# Effective density versus contact density

## Problem 1. Which density governs the shift?

**Lecturer:** An electron obeys the Dirac equation in the field of a fixed nucleus whose charge $Ze$ fills a sphere of radius $R$ uniformly. We use SI units, with electron mass $m$, fine-structure constant $\alpha$ and Bohr radius $a_0=\hbar/(mc\alpha)$. With $x=r/R$ and $\zeta=Z\alpha$, the potential energy is

$$V=-\frac{\zeta\hbar c}{2R}\,(3-x^2)\quad (r\le R),\qquad V=-\frac{\zeta\hbar c}{r}\quad (r\ge R). \tag{1}$$

Any other potential acting on the electron is independent of $R$. Let $\rho(r)$ be the electron number density of a normalised bound state, averaged over directions, and call $\rho_0=\rho(0)$ the contact density. Find the derivative of the energy $E$ with respect to the mean square radius of the nuclear charge, $\langle r^2\rangle=3R^2/5$.

### Solution

**Student:** Why not take $\rho_0$ out of the integral at once?

**Lecturer:** That presupposes a density that is constant across the nucleus, and we have yet to find how it varies. Keep it inside. The Hellmann–Feynman theorem gives $dE/dR=\int\rho\,(\partial V/\partial R)\,d^3r$. At fixed $r$, equation (1) gives

$$\frac{\partial V}{\partial R}=\frac{3\zeta\hbar c}{2R^2}\,(1-x^2)$$

inside the nucleus and zero outside. Therefore

$$\frac{dE}{dR}=6\pi\zeta\hbar cR\int_0^1\rho\,x^2(1-x^2)\,dx .$$

Divide by $d\langle r^2\rangle/dR=6R/5$ and use $\zeta\hbar c=Ze^2/(4\pi\varepsilon_0)$:

$$\frac{dE}{d\langle r^2\rangle}=\frac{Ze^2}{6\varepsilon_0}\,\rho_{\rm eff},\qquad \rho_{\rm eff}=\int_0^1 w(x)\,\rho\,dx,\qquad w=\frac{15}{2}\,x^2(1-x^2). \tag{2}$$

This defines the effective density. The weight $w$ is nonnegative and integrates to one, so a constant density would give $\rho_{\rm eff}=\rho_0$. Its even moments are

$$\int_0^1 w\,x^{2n}\,dx=\frac{15}{2}\left(\frac1{2n+3}-\frac1{2n+5}\right)=\frac{15}{(2n+3)(2n+5)} .$$

For a density $\rho=\rho_0(1+a_2r^2+a_4r^4+a_6r^6+\dots)$, the ratio of effective to contact density is then

$$C\equiv\frac{\rho_{\rm eff}}{\rho_0}=1+\frac37a_2R^2+\frac5{21}a_4R^4+\frac5{33}a_6R^6+\dots \tag{3}$$

**Student:** I would have averaged over the nuclear charge. That weight is $3x^2$, and it gives $3/5$ where you have $3/7$.

**Lecturer:** The energy responds to the change of the potential. That change is largest at the centre and falls to zero at the surface, which supplies the factor $1-x^2$ and lowers the second moment from $3/5$ to $3/7$.

## Problem 2. The curvature of an $s_{1/2}$ density

**Lecturer:** Suppose that the rest of the potential energy has a constant value $V_e$ inside the nucleus, and let $E$ exclude the rest energy. Find $a_2$ for an $s_{1/2}$ state and insert it in (3).

### Solution

**Lecturer:** Write the upper and lower components as $g\,\Omega_\kappa$ and $if\,\Omega_{-\kappa}$, with orthonormal spinor harmonics $\Omega$ and real radial functions. The convention is $\kappa=-1$ for $s_{1/2}$ and $\kappa=+1$ for $p_{1/2}$. Define

$$\lambda=\frac{mcR}{\hbar}=\frac{R}{\alpha a_0},\qquad \eta=\frac{(E-V_e)R}{\hbar c},\qquad u_0=\eta+\frac32\zeta,\qquad u=u_0-\frac{\zeta}{2}x^2 .$$

With a prime for $d/dx$, the radial Dirac equations inside the nucleus are

$$g'+\frac{1+\kappa}{x}\,g=(2\lambda+u)f,\qquad f'+\frac{1-\kappa}{x}\,f=-ug. \tag{4}$$

They are linear, so for $\kappa=-1$ we may scale the regular solution to $g(0)=1$. Then $\rho/\rho_0=g^2+f^2$.

**Student:** You assumed even powers in (3). What excludes a cusp, a term linear in $r$?

**Lecturer:** Since $u$ is finite at the origin, the second equation forces $f(0)=0$, and the first then gives $g'(0)=0$. Since $u$ is even, $g$ is even and $f$ is odd. Put $g=\sum_n g_nx^{2n}$ and $f=\sum_n f_nx^{2n+1}$, with $n\ge0$. Matching powers in (4) gives

$$(2n+3)f_n=-u_0g_n+\frac\zeta2g_{n-1},\qquad 2(n+1)g_{n+1}=(2\lambda+u_0)f_n-\frac\zeta2f_{n-1}, \tag{5}$$

starting from $g_0=1$ and $g_{-1}=f_{-1}=0$.

**Student:** So $f_0=-u_0/3$ and $g_1=-u_0(2\lambda+u_0)/6$. Can I drop $f$, since it vanishes at the centre?

**Lecturer:** Its square contributes at order $x^2$, the order we want. Keeping it gives

$$a_2R^2=2g_1+f_0^2=-\frac29u_0^2-\frac23\lambda u_0 . \tag{6}$$

For now set $\eta=0$; Problem 4 restores it. Then $u_0=3\zeta/2$, and because $\lambda\zeta=ZR/a_0$,

$$a_2=-\frac{(Z\alpha)^2}{2R^2}-\frac{Z}{Ra_0}. \tag{7}$$

Truncating (3) after the $r^2$ term of the density yields

$$C\approx1-\frac3{14}(Z\alpha)^2-\frac37\,\frac{ZR}{a_0}. \tag{8}$$

**Student:** Surely the correction has to disappear when the nucleus is made small.

**Lecturer:** The last term does. The relativistic part of $a_2$, however, grows as $1/R^2$, so its contribution to $C$ is independent of $R$. That contribution vanishes in the nonrelativistic limit, $\alpha\to0$ at fixed $a_0$, where the term in $ZR/a_0$ survives.

## Problem 3. The sign, and the omitted powers

**Student:** Then I distrust the truncation. If $a_2R^2$ stays finite for a small nucleus, $a_4R^4$ may do so too, and might even reverse the sign of the correction.

**Lecturer:** Make that the problem. First prove that $C<1$ for an $s_{1/2}$ state when $\eta+\zeta>0$ and $u_0(2\lambda+u_0)<6$. Then, for $\eta=0$, find $C$ through second order in $\zeta$ and $\lambda$, counting both as first-order quantities.

### Solution

**Lecturer:** Multiply the first equation of (4) by $2g$ and the second by $2f$, and add. The terms in $u$ cancel:

$$\left(\frac{\rho}{\rho_0}\right)'=4\lambda gf-\frac{4f^2}{x}. \tag{9}$$

The second equation of (4) also integrates to

$$f(x)=-\frac1{x^2}\int_0^x t^2\,u(t)\,g(t)\,dt .$$

The condition $\eta+\zeta>0$ makes $0<u\le u_0$ throughout the nucleus. As long as $g$ is positive, $f$ is therefore negative, and both terms on the right of (9) are negative.

**Student:** Unless $g$ has a node inside the nucleus.

**Lecturer:** Up to a first node, $f<0$ makes $g$ decrease, so $g\le1$ and $|f|\le u_0x/3$. The first equation of (4) then gives

$$g\ge1-\frac16u_0(2\lambda+u_0)\,x^2,$$

which is positive for $x\le1$ by the second condition. No node can occur. The density falls from centre to surface, and its average with the weight $w$ is below $\rho_0$. Using the contact density in (2) thus overestimates the shift by the factor $1/C>1$.

**Student:** That settles the sign. Is $3/14$ the whole coefficient of $\zeta^2$?

**Lecturer:** It is the part that comes from $r^2$. At $\eta=0$, putting $g=1$ in the integral gives

$$f=-\zeta\left(\frac x2-\frac{x^3}{10}\right)$$

to first order. The correction to $g$ is of second order, so the next term of $f$ is of third order. Insert these in (9) and integrate from the origin:

$$\frac{\rho}{\rho_0}=1-\zeta^2\left(\frac{x^2}{2}-\frac{x^4}{10}+\frac{x^6}{150}\right)-\lambda\zeta\left(x^2-\frac{x^4}{10}\right),$$

up to terms of fourth order. The $x^2$ terms reproduce (7). The moments in (3) now give

$$C\approx1-\left(\frac3{14}-\frac1{42}+\frac1{990}\right)(Z\alpha)^2-\left(\frac37-\frac1{42}\right)\frac{ZR}{a_0}. \tag{10}$$

Your suspicion about $a_4R^4$ was justified: the higher powers lower the coefficient of $(Z\alpha)^2$ from 0.2143 to 0.1915, and that of $ZR/a_0$ from 0.4286 to 0.4048.

## Problem 4. Does the factor depend on the state?

**Lecturer:** Take iodine, with $Z$ = 53 and mass number $A$ = 127, and thallium, with $Z$ = 81 and $A$ = 205. Model both nuclei as uniform spheres with $R=r_0A^{1/3}$ and an assumed $r_0$ = 1.2 fm. Evaluate $C$ at $\eta=0$. Then compare a deeply bound $s_{1/2}$ state and a $p_{1/2}$ state.

### Solution

**Lecturer:** Equations (4) are linear and have no finite singular point besides the origin, so the regular power series converges throughout the nucleus. We carry (5) through $x^{12}$ in $g$ and $x^{11}$ in $f$, and integrate $g^2+f^2$ with the weight $w$. Dropping the last term of each series changes the thallium value by about 2 × 10⁻⁷.

| Quantity | I | Tl |
|---|---|---|
| $R$ in fm | 6.03 | 7.08 |
| $\zeta$ | 0.3868 | 0.5911 |
| $\lambda$ | 0.0156 | 0.0183 |
| $\zeta^2/2$ | 0.0748 | 0.1747 |
| $ZR/a_0$ | 0.0060 | 0.0108 |
| $C$ from (8) | 0.9654 | 0.9205 |
| $C$ from (10) | 0.9689 | 0.9287 |
| $C$ from the series | 0.9694 | 0.9315 |

Both nuclei meet the conditions of Problem 3, and in both the relativistic term of (7) is the larger. Equation (8) overstates the deficit $1-C$ by 13 percent for iodine and 16 percent for thallium. Equation (10) is closer in both cases. From here on we use the series values.

The relative density $\rho/\rho_0$ of the $s_{1/2}$ state at $\eta=0$ is plotted across both nuclei, with horizontal lines at its averages $C$ under the weight $w$. It falls from one at the centre to 0.936 at the surface of iodine and to 0.858 at that of thallium. The parabolas $1+a_2r^2$ from (7) follow the series near the centre but drop below it farther out, which is why (8) overstates the deficit.

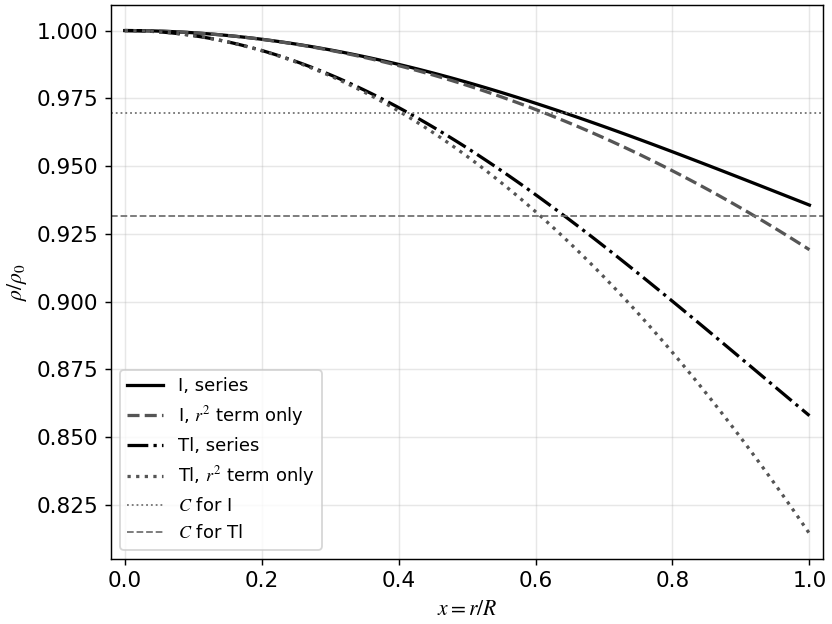

**Student:** All of this has $\eta=0$. A core electron is bound far more tightly than a valence electron, and its contact density is different. How can one factor serve both?

**Lecturer:** The amplitude cancels in $\rho_{\rm eff}/\rho_0$. For a given nucleus and $\kappa$, the state enters (4) through the single number $\eta$, which measures its energy against $\hbar c/R$. That scale is 27.9 MeV for our thallium nucleus. From (6), at $\eta=0$,

$$\frac{\partial(a_2R^2)}{\partial\eta}=-\frac23(\zeta+\lambda),$$

so the relative change of the curvature is small when $|\eta|\ll\zeta$. As a deep test energy, take the Dirac $1s$ energy for a point nucleus, $E-V_e=mc^2\left(\sqrt{1-\zeta^2}-1\right)$, and run (5) again.

**Student:** And $p_{1/2}$? There the lower component is the one that is finite at the centre, so the shape could be quite different.

**Lecturer:** Put $\kappa=+1$ in (4) and substitute $f=\tilde g$, $g=-\tilde f$. The result is

$$\tilde g'=u\tilde f,\qquad \tilde f'+\frac2x\tilde f=-(u+2\lambda)\tilde g .$$

These are the $s_{1/2}$ equations with $\eta$ replaced by $\eta+2\lambda$ and the explicit $\lambda$ replaced by $-\lambda$. The density is still the sum of the two squares. At $\eta=0$, equation (6) turns into

$$a_2R^2=-\frac{\zeta^2}{2}-\frac{\lambda\zeta}{3}+\frac{4\lambda^2}{9}\qquad(p_{1/2}).$$

The term in $\zeta^2$ is the same as for $s_{1/2}$, and every difference carries a factor $\lambda$. The series, with the same replacements for $p_{1/2}$, gives:

| Quantity | I | Tl |
|---|---|---|
| Deep test energy in keV | −39.8 | −98.8 |
| Its $\eta$ | -0.0012 | -0.0035 |
| $C$ for $s_{1/2}$, $\eta=0$ | 0.9694 | 0.9315 |
| $C$ for $s_{1/2}$, deep | 0.9696 | 0.9320 |
| $C$ for $p_{1/2}$, $\eta=0$ | 0.9711 | 0.9342 |

Each change of state moves $C$ by less than a tenth of the deficit $1-C$. In this sense the factor is nearly independent of the state.

## Problem 5. From an energy shift to a rotational shift

**Lecturer:** A diatomic molecule has a Born–Oppenheimer curve $U(L)$ with a minimum at the bond length $L_e$ and force constant $k=d^2U/dL^2>0$ there. With reduced mass $\mu$, its equilibrium rotational constant, as a frequency, is $B_e=\hbar/(4\pi\mu L_e^2)$. The electrons occupy Dirac orbitals in a self-consistent local potential, and the energy is stationary with respect to these orbitals. Find the field shift, meaning the change of $B_e$ at fixed $\mu$, to first order in a change $\delta\langle r^2\rangle$ of one nucleus.

### Solution

**Lecturer:** Stationarity lets us apply the Hellmann–Feynman theorem with the total electron density. Two spherical nuclei that do not overlap repel each other like point charges, so their repulsion is independent of $R$. Equation (2) therefore gives

$$\delta U(L)=\frac{Ze^2}{6\varepsilon_0}\,\rho_{\rm eff}(L)\,\delta\langle r^2\rangle .$$

**Student:** Then whichever orbitals have the largest contact density must control the rotational shift.

**Lecturer:** A contribution that is independent of $L$ raises the whole curve and leaves its minimum in place. To first order the new minimum satisfies $k\,\delta L_e+d(\delta U)/dL=0$. Since $\delta B_e/B_e=-2\,\delta L_e/L_e$,

$$\frac{\delta B_e}{B_e}=\frac{Ze^2}{3\varepsilon_0kL_e}\left.\frac{d\rho_{\rm eff}}{dL}\right|_{L_e}\delta\langle r^2\rangle . \tag{11}$$

The slope decides. If the effective density grows as the bond stretches, a larger nucleus shortens the bond and raises $B_e$.

**Student:** But molecular orbitals have no definite $\kappa$. Why should our atomic factor apply?

**Lecturer:** We retain the premise that the rest of the potential is constant inside the nucleus. The potential there is then spherical, and each partial wave of an orbital obeys (4) separately. Averaging over directions removes the cross terms, because the spinor harmonics are orthonormal. We add two model premises: we keep the $s_{1/2}$ and $p_{1/2}$ waves and omit those of higher angular momentum, and we hold each $\eta$ fixed as $L$ varies, so that stretching acts through the amplitudes.

Let wave $i$ have the factor $C_i$, and let $s_i$ be the slope of its contact density with $L$. The total contact slope is $s=\sum_is_i$, and $d\rho_{\rm eff}/dL=\sum_iC_is_i$.

**Student:** Those slopes can have opposite signs. Cancellation could magnify the small differences between the $C_i$.

**Lecturer:** It could, and the triangle inequality limits the effect. With $C$ the $s_{1/2}$ value at $\eta=0$,

$$\left|\frac{d\rho_{\rm eff}}{dL}-Cs\right|\le\max_i|C_i-C|\,\sum_i|s_i| . \tag{12}$$

The replacement $d\rho_{\rm eff}/dL\approx Cs$ captures the correction whenever the right side is small compared with $(1-C)|s|$. If all slopes have one sign, then $\sum_i|s_i|=|s|$, and for the states of Problem 4 the error is below a tenth of the correction.

## Problem 6. Iodine and thallium in a model of TlI

**Lecturer:** Put the two nuclei of Problem 4 into a model TlI molecule. Assume $k$ = 100 N/m and $L_e$ = 2.8 Å. Assume contact slopes of 100 Å$^{-4}$ at iodine and 1000 Å$^{-4}$ at thallium, both carried by $s_{1/2}$ waves with $\eta=0$. Give one nucleus at a time an assumed increment $\delta\langle r^2\rangle$ = 0.1 fm². Compare the two rotational field shifts, first with contact densities and then with effective densities.

### Solution

**Student:** In (11) I use $s$ for the contact estimate and $Cs$ for the effective one. The model gives:

| Quantity | I | Tl |
|---|---|---|
| $\delta B_e/B_e$, contact, in parts per million | 0.1829 | 2.796 |
| $\delta B_e/B_e$, effective, in parts per million | 0.1773 | 2.604 |
| Overestimate $1/C-1$ in percent | 3.2 | 7.4 |

Both contact values are too large. Won't the error cancel when I divide one shift by the other?

**Lecturer:** The force constant and bond length cancel, because both nuclei sit on the same curve. The factor $C$ belongs to each nucleus separately:

$$\frac{(\delta B_e)_{\rm I}}{(\delta B_e)_{\rm Tl}}=\frac{C_{\rm I}}{C_{\rm Tl}}\cdot\frac{Z_{\rm I}\,s_{\rm I}\,\delta\langle r^2\rangle_{\rm I}}{Z_{\rm Tl}\,s_{\rm Tl}\,\delta\langle r^2\rangle_{\rm Tl}} . \tag{13}$$

The second fraction is the contact estimate, 0.0654. Including the first raises the ratio to 0.0681.

**Student:** You chose the slopes, so those ratios reflect your choice. What is left if I choose others?

**Lecturer:** The shifts and their ratio are the model's. The factor $C_{\rm I}/C_{\rm Tl}$ = 1.0408 contains neither the sizes of the slopes nor $k$, $L_e$ or the increments $\delta\langle r^2\rangle$. If $p_{1/2}$ waves carried both slopes, it would be 1.0394. If we keep the $s_{1/2}$ waves and enlarge both assumed radii by a tenth, it becomes 1.0410.

**Student:** And if I work backwards, from a given rotational shift to a change of nuclear size?

**Lecturer:** Solving (11) with the contact slope returns $C$ times the value of $\delta\langle r^2\rangle$ that produced the shift. For our uniform spheres the inferred change is too small by 3.1 percent at iodine and by 6.9 percent at thallium. The thallium deficit is 2.2 times the iodine deficit, to be compared with the ratio 2.3 of the two values of $(Z\alpha)^2$ that enter (8) and (10).